Dear colleague,

An electron that scatters once beyond the source barrier of your InGaAs channel can return to the source without further scattering if its new direction lies inside a cone about the backward direction. The cone narrows as the potential drop grows, and one ratio of energies fixes its width.

## Premises and the return condition

I take a model channel with a parabolic, isotropic band and classical motion. The band edge (in 2D, the edge of one subband) depends on the transport coordinate $x$ alone and falls steadily from the barrier top towards the drain. The symbols are:

- $E_0>0$, the total kinetic energy at the barrier top
- $q>0$, the elementary charge
- $V>0$, the drop between the barrier top and the scattering point, so that the edge there lies $qV$ below the top
- $\Delta$, the energy lost in the event: zero if elastic, positive for phonon emission.

The event makes all directions equally probable. In 1D this means forward or backward with probability 1/2 each.

Just after the event the kinetic energy is $E=\varepsilon+qV$, with $\varepsilon=E_0-\Delta$. Let $\theta$ be the angle from the backward direction. Transverse momentum is conserved on the way back, so the climb is paid for by the longitudinal energy $E\cos^2\theta$. Return requires

$$\cos\theta>s,\qquad s=\sqrt{\frac{qV}{\varepsilon+qV}},\qquad \varepsilon>0 .$$

The allowed share of directions is the return probability:

$$P_1=\frac12,\qquad P_2=\frac{\arccos s}{\pi},\qquad P_3=\frac12\int_0^{\arccos s}\sin\theta\,d\theta=\frac{1-s}{2}.$$

If $\Delta\ge E_0$, then $E\le qV$ and no direction satisfies the condition, so all three probabilities vanish. A loss smaller than $E_0$ leaves the cone open but narrower.

## Dimensional analysis

The available quantities are $E_0$, $qV$, $\Delta$ and the mass. The mass cannot enter a dimensionless group, because an energy divided by a mass is a squared velocity and there is no other velocity to cancel it. Two groups remain, $qV/E_0$ and $\Delta/E_0$. The return condition merges them into one:

$$u=\frac{qV}{E_0-\Delta},\qquad P_2=\frac1\pi\arctan\frac1{\sqrt u},\qquad P_3=\frac12\left(1-\sqrt{\frac{u}{1+u}}\right).$$

Elastic and inelastic events therefore fall on the same curve for a given dimension, provided $\Delta<E_0$.

## Small and large drops

For $u\to0$, expansion in $\sqrt u$ gives

$$P_2=\frac12-\frac{\sqrt u}{\pi}+\frac{u^{3/2}}{3\pi}-\dots,\qquad P_3=\frac12-\frac{\sqrt u}{2}+\frac{u^{3/2}}{4}-\dots$$

The leading correction is a square root, so the slope with respect to $V$ diverges at the barrier top. For $u\to\infty$,

$$P_2=\frac{1}{\pi\sqrt u}\left(1-\frac{1}{3u}+\dots\right),\qquad P_3=\frac{1}{4u}\left(1-\frac{3}{4u}+\dots\right).$$

The different powers reflect geometry: a narrow cone of half-angle $1/\sqrt u$ takes a share proportional to that angle in 2D and to its square in 3D.

The same expansions cover the injection energy at fixed $V$. For elastic events, a small $E_0$ gives $P_2\approx\sqrt{E_0/(qV)}/\pi$ and $P_3\approx E_0/(4qV)$, with the corrections above at $u=qV/E_0$. A large $E_0$ brings both back to 1/2, with a deficit proportional to $E_0^{-1/2}$.

## Small and large losses

At fixed $E_0$ and $V$, differentiation at $\Delta=0$ gives the first corrections:

$$P_2\approx P_2\big|_{\Delta=0}-\frac{\Delta}{2\pi(E_0+qV)}\sqrt{\frac{qV}{E_0}},$$

$$P_3\approx P_3\big|_{\Delta=0}-\frac{\Delta\sqrt{qV}}{4(E_0+qV)^{3/2}}.$$

As $\Delta$ approaches $E_0$ from below, $u$ diverges and the large-$u$ laws apply. $P_2$ then closes as $\sqrt{E_0-\Delta}$ and $P_3$ as $E_0-\Delta$, while $P_1$ stays at 1/2 and jumps to zero at $\Delta=E_0$.

## Where the crossovers lie

I use three markers. The first is where the plateau 1/2 meets the leading large-$u$ law. The second is where the probability has fallen to 1/4. The third is a pair of edges, at which the first correction reaches a fraction $\eta$ of the leading term. For your $E_0=$ 0.15 eV, elastic scattering and $\eta=1/10$, the drops are:

| Marker | $u$, 2D | $V$, 2D (mV) | $u$, 3D | $V$, 3D (mV) |
|---|---|---|---|---|
| Small-drop edge | $(\pi\eta/2)^2$ | 3.70 | $\eta^2$ | 1.50 |
| Plateau meets tail | $4/\pi^2$ | 60.8 | $1/2$ | 75.0 |
| $P=1/4$ | $1$ | 150 | $1/3$ | 50.0 |
| Large-drop edge | $1/(3\eta)$ | 500 | $3/(4\eta)$ | 1125 |

The intermediate region spans more than two decades of drop in 2D, and still more in 3D. In 1D there is no crossover in $V$.

How gradually does the return probability pass from the plateau to the tail? The full $P_2$ and $P_3$ are plotted against $u$, for elastic and inelastic events alike, each with a kinked line that joins the plateau 1/2 to the leading large-$u$ law. Both full curves bend smoothly below their kinked lines, and where plateau and tail meet they have already fallen to 0.320 in 2D and 0.211 in 3D.

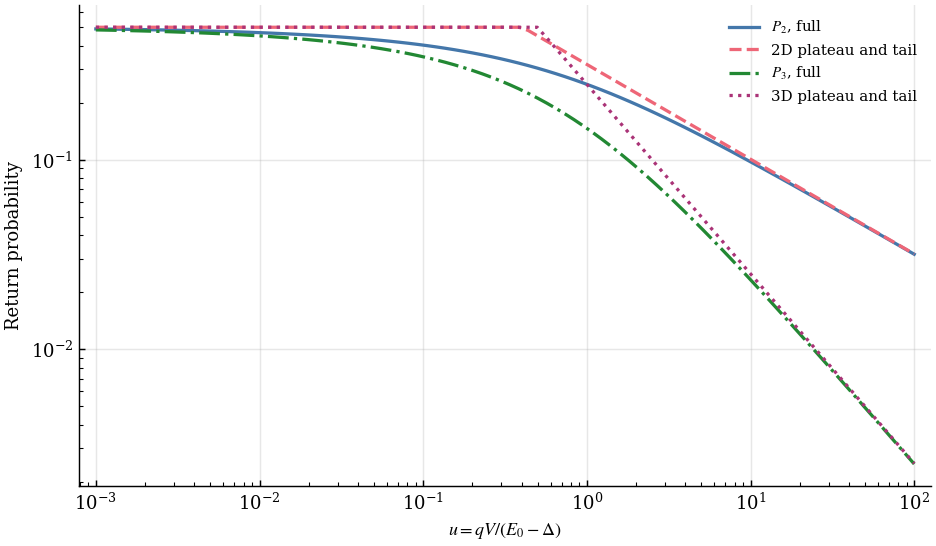

## Numbers for the channel

For the LO phonon I use an assumed energy $\hbar\omega=$ 34 meV. One emission leaves $\varepsilon=$ 116 meV, so return remains possible. The probabilities are:

| $V$ (V) | $P_2$, elastic | $P_3$, elastic | $P_2$, one emission | $P_3$, one emission |
|---|---|---|---|---|
| 0.01 | 0.420 | 0.375 | 0.409 | 0.359 |
| 0.05 | 0.333 | 0.250 | 0.315 | 0.226 |
| 0.15 | 0.250 | 0.146 | 0.230 | 0.125 |
| 0.5 | 0.160 | 0.0615 | 0.143 | 0.0495 |

Two rows let you check the expansions in 2D. At 0.15 V the linear loss formula gives 0.232 for one emission, against 0.230 from the full expression. At 0.5 V the two-term large-drop law gives 0.157 for an elastic event, against 0.160.

Several emissions beyond the barrier can be treated in the same way. Between events the total energy, measured from the barrier top, is conserved. If the electron is still beyond the barrier at its $n$th emission, which occurs at drop $V$, its chance of returning without another event follows from $\Delta=n\hbar\omega$. Return stays possible through $n=$ 4, when 14.0 meV remains above the barrier; the next emission closes the cone. At 0.15 V the 2D probability after that last permissible emission is 0.0944.

## From volts to nanometres

Let the potential drop linearly by $V_D$ over a length $L$. The point at which the return probability equals 1/4 is then

$$\frac{x_{1/4}}{L}=c\,\frac{E_0-\Delta}{qV_D},\qquad c_{2D}=1,\quad c_{3D}=\frac13,$$

provided this ratio is at most 1. For an assumed drop of 0.5 V over an assumed 30 nm, the elastic values are 9.00 nm in 2D and 3.00 nm in 3D. One phonon emission shortens them to 6.96 nm and 2.32 nm.

Two scaling rules follow at fixed $E_0-\Delta$. If you shorten $L$ at constant $V_D$, $x_{1/4}$ shrinks in proportion and occupies the same fraction of the drop region. If you shorten $L$ at constant field $V_D/L$, $x_{1/4}$ stays put and its fraction grows as $1/L$, until it reaches the end of the region at $qV_D=c\,(E_0-\Delta)$.